# Casimir energy of two sheets with constant conductivity, and of two graphene sheets

## Question

I have two parallel, neutral graphene sheets in vacuum, 20 nm apart, at low temperature. If each sheet is described by one constant conductivity, what is the Casimir energy per area? I would like to see where the dependence on the fine-structure constant comes from, what "low temperature" means here, and whether a constant conductivity is good enough for Dirac electrons.

## Answer

For a sheet conductivity $\sigma$ (SI units), define the velocity

$$w=\frac{\sigma}{2\varepsilon_0},\qquad \eta=\frac{w}{c}.$$

In Gaussian units $w=2\pi\sigma$. For $\eta\ll1$ and zero temperature the result is

$$\boxed{\frac{E}{A}=-\frac{\hbar w}{16\pi^2a^3}\,S,\qquad S=\sum_{n=1}^{\infty}\frac{1}{n^4(2n-1)}}$$

With $\sigma=e^2/4\hbar$ this is linear in $\alpha$. The derivation follows, then the thermal and Dirac corrections.

### 1. Premises

1. The sheets are infinitely thin, flat, parallel and identical, with vacuum everywhere else. Their separation is $a$.
2. A tangential field $\mathbf E_t$ drives a surface current $\mathbf K=\sigma\mathbf E_t$. The conductivity is isotropic, positive and independent of frequency and wavevector. Section 6 drops the independence of wavevector.
3. The system is in thermal equilibrium, so the Lifshitz formula applies. The energy is counted from zero at infinite separation.

At zero temperature the Lifshitz formula reads

$$\frac{E}{A}=\frac{\hbar}{2\pi}\int_0^\infty d\xi\int\frac{d^2k}{(2\pi)^2}\sum_{p}\ln\!\left(1-r_p^2e^{-2\kappa a}\right),\qquad \kappa=\sqrt{k^2+\xi^2/c^2}.$$

Here $\omega=i\xi$, $\mathbf k$ is the wavevector along the sheets, and $p$ runs over the polarisations TM and TE.

### 2. Reflection from one sheet

Put the sheet at $z=0$ and $\mathbf k$ along $x$. The time factor $e^{-i\omega t}$ becomes $e^{\xi t}$. The incident wave varies as $e^{-\kappa z}$, the reflected one as $re^{\kappa z}$ and the transmitted one as $te^{-\kappa z}$.

**TM.** Let these amplitudes describe $H_y$. Ampère's law gives $E_x=-\partial_zH_y/(\varepsilon_0\xi)$. Continuity of $E_x$ requires

$$1-r=t.$$

The jump condition $\hat{\mathbf z}\times(\mathbf H_{0+}-\mathbf H_{0-})=\mathbf K$ has the $x$ component

$$1+r-t=\sigma E_x=\frac{\sigma\kappa}{\varepsilon_0\xi}\,t=\frac{2w\kappa}{\xi}\,t.$$

Inserting $t=1-r$ gives $2r=(2w\kappa/\xi)(1-r)$, hence

$$r_{\rm TM}=\frac{w\kappa}{\xi+w\kappa}.$$

**TE.** Let the amplitudes describe $E_y$. Continuity gives $1+r=t$, and Faraday's law gives $H_x=\partial_zE_y/(\mu_0\xi)$. The $y$ component of the jump condition is

$$-\frac{\kappa}{\mu_0\xi}(t-1+r)=\sigma t .$$

With $t=1+r$ and $\mu_0\sigma=2w/c^2$,

$$r_{\rm TE}=-\frac{w\xi}{c^2\kappa+w\xi}.$$

### 3. Reduction of the energy to one integral

Write $d^2k/(2\pi)^2=k\,dk/(2\pi)$ after the angular integral. At fixed $\xi$, $k\,dk=\kappa\,d\kappa$ with $\kappa\ge\xi/c$. Exchange the order of integration, so that $0<\xi<c\kappa$, and set $\xi=c\kappa u$ with $0<u<1$:

$$\frac{E}{A}=\frac{\hbar c}{4\pi^2}\int_0^\infty\kappa^2d\kappa\int_0^1du\sum_p\ln\!\left(1-r_p^2e^{-2\kappa a}\right).$$

In these variables the reflection coefficients no longer contain $\kappa$:

$$r_{\rm TM}=\frac{\eta}{u+\eta},\qquad r_{\rm TE}=-\frac{\eta u}{1+\eta u}.$$

Both have magnitude below one, so the logarithm can be expanded as $\ln(1-x)=-\sum_n x^n/n$. All terms have the same sign, which permits integration term by term. With

$$\int_0^\infty\kappa^2e^{-2n\kappa a}\,d\kappa=\frac{1}{4n^3a^3}$$

the energy becomes

$$\frac{E}{A}=-\frac{\hbar c}{16\pi^2a^3}\,C(\eta),\qquad C(\eta)=\sum_{n=1}^\infty\frac{T_n+V_n}{n^4},$$

where

$$T_n=\int_0^1\!\left(\frac{\eta}{u+\eta}\right)^{2n}\!du=\frac{\eta}{2n-1}\left[1-\left(\frac{\eta}{1+\eta}\right)^{2n-1}\right],\qquad V_n=\int_0^1\!\left(\frac{\eta u}{1+\eta u}\right)^{2n}\!du.$$

No expansion in $\eta$ has been made yet. Constant conductivity introduces no length, so the energy varies as $a^{-3}$ for every $\eta$.

As a check, let $\eta\to\infty$. Both $r_p^2$ tend to one for $0<u<1$, so $C\to2\zeta(4)=\pi^4/45$. This gives $E/A=-\pi^2\hbar c/(720a^3)$, the Casimir energy of perfect mirrors.

### 4. Weakly conducting sheets

Take $0<\eta<1$. The second term in the bracket of $T_n$ lowers $T_n$ by less than $\eta^2/(2n-1)$, because $\eta/(1+\eta)<\eta$ and its powers do not exceed its first power. For TE, $|r_{\rm TE}|<\eta u$ gives $V_n<\eta^{2n}/(2n+1)\le\eta^2/3$. Summing with the weight $n^{-4}$,

$$-S\eta^2<C(\eta)-S\eta<\tfrac13\zeta(4)\,\eta^2<S\eta^2 .$$

The last step holds because $S>1$ and $\zeta(4)/3=\pi^4/270<1$. Thus $C=S\eta$ with a relative error below $\eta$. Inserting $\eta=w/c$ cancels the speed of light and gives the boxed result:

$$\frac{E}{A}=-\frac{\hbar w}{16\pi^2a^3}\,S .$$

In Gaussian units, $w=2\pi\sigma$ turns this into $-\hbar\sigma S/(8\pi a^3)$.

The sum has a closed form. Partial fractions give

$$\frac{1}{n^4(2n-1)}=16\left(\frac1{2n-1}-\frac1{2n}\right)-\frac4{n^2}-\frac2{n^3}-\frac1{n^4}.$$

The bracket sums to $\ln2$, so

$$S=16\ln2-\frac{2\pi^2}{3}-2\zeta(3)-\frac{\pi^4}{90},$$

which is 1.0242.

**Why the first power of $\sigma$?** At fixed $\xi$ and $k$, a weak sheet has $r_{\rm TM}\propto\sigma$, which suggests an energy proportional to $\sigma^2$. But $r_{\rm TM}$ approaches one when $\xi\ll wk$, however small $\sigma$ is. Setting $u=\eta s$ in the TM integral of section 3 gives

$$T_n=\eta\int_0^{1/\eta}\frac{ds}{(1+s)^{2n}} .$$

As $\eta\to0$ the integral over $s$ tends to $1/(2n-1)$, so $T_n$ is linear in $\eta$ and hence in $\sigma$.

### 5. The conductivity of a neutral Dirac sheet

Model each graphene sheet by four copies (two spins, two valleys) of $H=\hbar v(\sigma_xq_x+\sigma_yq_y)$, where $\sigma_x,\sigma_y$ are Pauli matrices. At zero temperature and neutrality the lower band is full and the upper one empty. The electrons respond independently to the total field.

A uniform field $\mathcal E\cos\omega t$ along $x$ has vector potential $-(\mathcal E/\omega)\sin\omega t$. For charge $-e$ the perturbation is $-(ev\mathcal E/\omega)\sigma_x\sin\omega t$. The squared interband matrix element of $\sigma_x$ is $\sin^2\varphi$, with $\varphi$ the direction of $\mathbf q$. Fermi's golden rule then gives the absorbed power per area

$$4\,\hbar\omega\,\frac{2\pi}{\hbar}\left(\frac{ev\mathcal E}{2\omega}\right)^2\int\frac{d^2q}{(2\pi)^2}\sin^2\!\varphi\;\delta(2\hbar vq-\hbar\omega).$$

The integral equals $\omega/(16\pi\hbar v^2)$, so the power is $e^2\mathcal E^2/(8\hbar)$. Setting it equal to $\tfrac12\,\mathrm{Re}\,\sigma\,\mathcal E^2$ yields

$$\mathrm{Re}\,\sigma(\omega)=\sigma_0=\frac{e^2}{4\hbar}.$$

Full and empty bands have no intraband absorption. The dispersion relation for a causal response therefore gives the same value on the imaginary axis:

$$\sigma(i\xi)=\frac2\pi\int_0^\infty\frac{\xi\,\sigma_0}{\omega^2+\xi^2}\,d\omega=\sigma_0 .$$

With $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ we have $w=\pi\alpha c/2$ and

$$\frac{E}{A}=-\frac{\alpha\hbar c}{32\pi a^3}\,S .$$

In Gaussian units $\alpha\hbar c=e^2$, so this is $-e^2S/(32\pi a^3)$.

### 6. What the wavevector dependence changes

The calculation of $\sigma_0$ used a uniform field. The Casimir integral uses $k\sim1/a$ and $\xi\sim wk$, so the uniform-field value requires $v\ll w$. The Dirac model lets us replace that condition by a calculation.

At zero temperature and neutrality, the linear bands have Lorentz invariance with $v$ in place of $c$. At imaginary frequency this is rotation invariance in the space of $Q=(\xi,vk_x,vk_y)$. Together with charge conservation, it forces the symmetric part of the response tensor to be $(Q^2\delta_{\mu\nu}-Q_\mu Q_\nu)$ times a function of $|Q|$. Its density-density component is therefore $v^2k^2$ times a function of $|Q|$.

The continuity equation relates induced charge $\rho$ and potential $\phi$ by $\rho=-k^2\sigma_L\phi/\xi$, where $\sigma_L$ is the longitudinal conductivity. Hence $\sigma_L/\xi$ depends on $|Q|$ alone. At $k=0$ it must equal $\sigma_0/\xi$, so

$$\sigma_L(k,i\xi)=\sigma_0\,\frac{\xi}{\sqrt{\xi^2+v^2k^2}} .$$

Now take the nonretarded limit: $c\to\infty$ at fixed $w$ and $v$, so $\kappa\to k$ and $r_{\rm TE}\to0$. Replacing $\sigma$ by $\sigma_L$ in $r_{\rm TM}$, and writing $\xi=wks$ and $\beta=v/w$, where $w$ still contains $\sigma_0$, gives

$$r_{\rm TM}=\frac{1}{1+\sqrt{s^2+\beta^2}} .$$

The $k$ integral is the same as before. The energy keeps its form with $S$ replaced by

$$S_\beta=\int_0^\infty ds\sum_{n=1}^\infty\frac{1}{n^4}\left(1+\sqrt{s^2+\beta^2}\right)^{-2n}.$$

At $\beta=0$ the integral over $s$ gives $1/(2n-1)$ and returns $S$. For $\beta>0$ the integrand is smaller at each $s$, so $S_\beta<S$: wavevector dependence weakens the attraction.

### 7. What "low temperature" means

Return to the constant-conductivity sheet in the nonretarded limit, and keep $\sigma$ fixed as $T$ changes. At temperature $T$ the frequency integral becomes a sum over $\xi_m=2\pi mk_BT/\hbar$, with half weight for $m=0$ (marked by a prime):

$$\frac{F}{A}=-\frac{k_BT}{2\pi}\sum_{n=1}^\infty\frac1n\int_0^\infty k\,dk\,e^{-2nka}\sum_{m=0}^{\infty}{}'\left(1+\frac{\xi_m}{wk}\right)^{-2n}.$$

The $m=0$ term does not contain $w$. Its magnitude is

$$\frac{F_{\rm th}}{A}=\frac{k_BT}{4\pi}\sum_n\frac1n\,\frac1{4n^2a^2}=\frac{\zeta(3)\,k_BT}{16\pi a^2}.$$

The primed sum is the trapezoidal rule for the zero-temperature integral. The summand is decreasing and convex in $\xi$. Convexity makes the trapezoidal value at least as large as the integral. Monotonicity makes the terms with $m\ge1$ no larger than the integral. Therefore

$$\frac{|E|}{A}\le\frac{|F|}{A}\le\frac{|E|}{A}+\frac{F_{\rm th}}{A}.$$

Since also $|F|\ge F_{\rm th}$, and $F_{\rm th}$ grows linearly with $T$ while $E$ is fixed, the high-temperature limit is $F/A\to-\zeta(3)k_BT/(16\pi a^2)$.

The two magnitudes $|E|$ and $F_{\rm th}$ are equal at

$$k_BT_*=\frac{\hbar w\,S}{\pi\zeta(3)\,a}.$$

The relative thermal change of the energy is at most $T/T_*$, so low temperature means $T\ll T_*$. The relevant frequency is of order $w/a$, which is smaller than $c/a$ by the factor $\eta$.

### 8. Numbers for two graphene sheets at 20 nm

Take $T=$ 1 K. The conductivity $e^2/4\hbar$ gives $w=$ 3.44 × 10⁶ m/s and $\eta=$ 0.0115.

| Quantity | Value |
|---|---|
| $E/A$, constant conductivity | −2.94 × 10⁻⁷ J/m² |
| Pressure $-\partial(E/A)/\partial a=3E/(Aa)$ | −44.1 Pa |
| $T_*$ | 356 K |
| Upper bound on the relative thermal change | 0.28 % |
| $C(\eta)/(S\eta)$, effect of retardation and TE waves | 0.9926 |

The negative pressure means attraction.

For the wavevector dependence, assume a Dirac velocity $v=$ 10⁶ m/s. Then $\beta=$ 0.291 and $S_\beta/S=$ 0.902. The zero-temperature energy of this Dirac model, in the nonretarded limit, is

$E/A=$ −2.65 × 10⁻⁷ J/m².

At which frequencies does the wavevector dependence weaken the reflection? The plot shows $r_{\rm TM}$ in the nonretarded limit against $s=\xi/(wk)$, for constant conductivity and for the Dirac model with $\beta$ fixed at 0.291. At $s=0$ the constant-conductivity sheet reflects completely while the Dirac sheet has $r_{\rm TM}=$ 0.775, and the two curves draw together as $s$ grows.

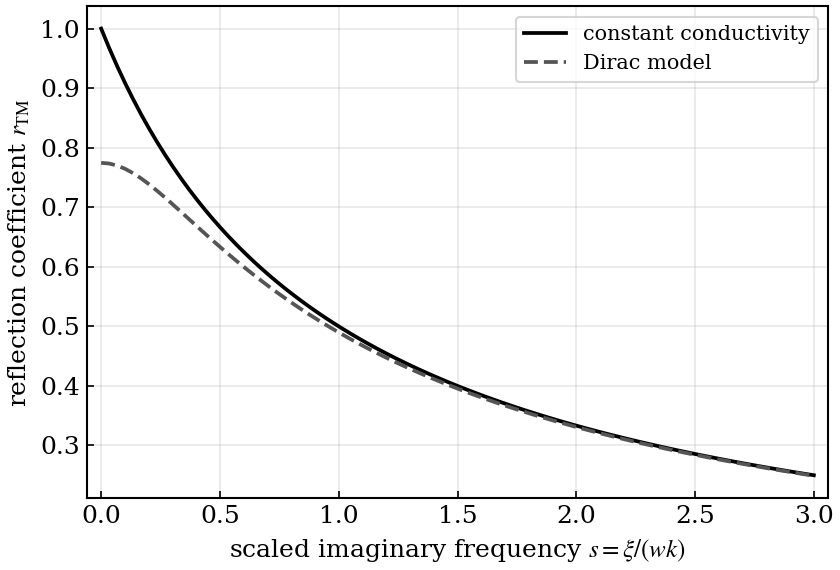

So the constant-conductivity formula gives −2.94 × 10⁻⁷ J/m² for your sheets, and the Dirac electrons' wavevector dependence reduces its magnitude by 9.8 % at the assumed velocity.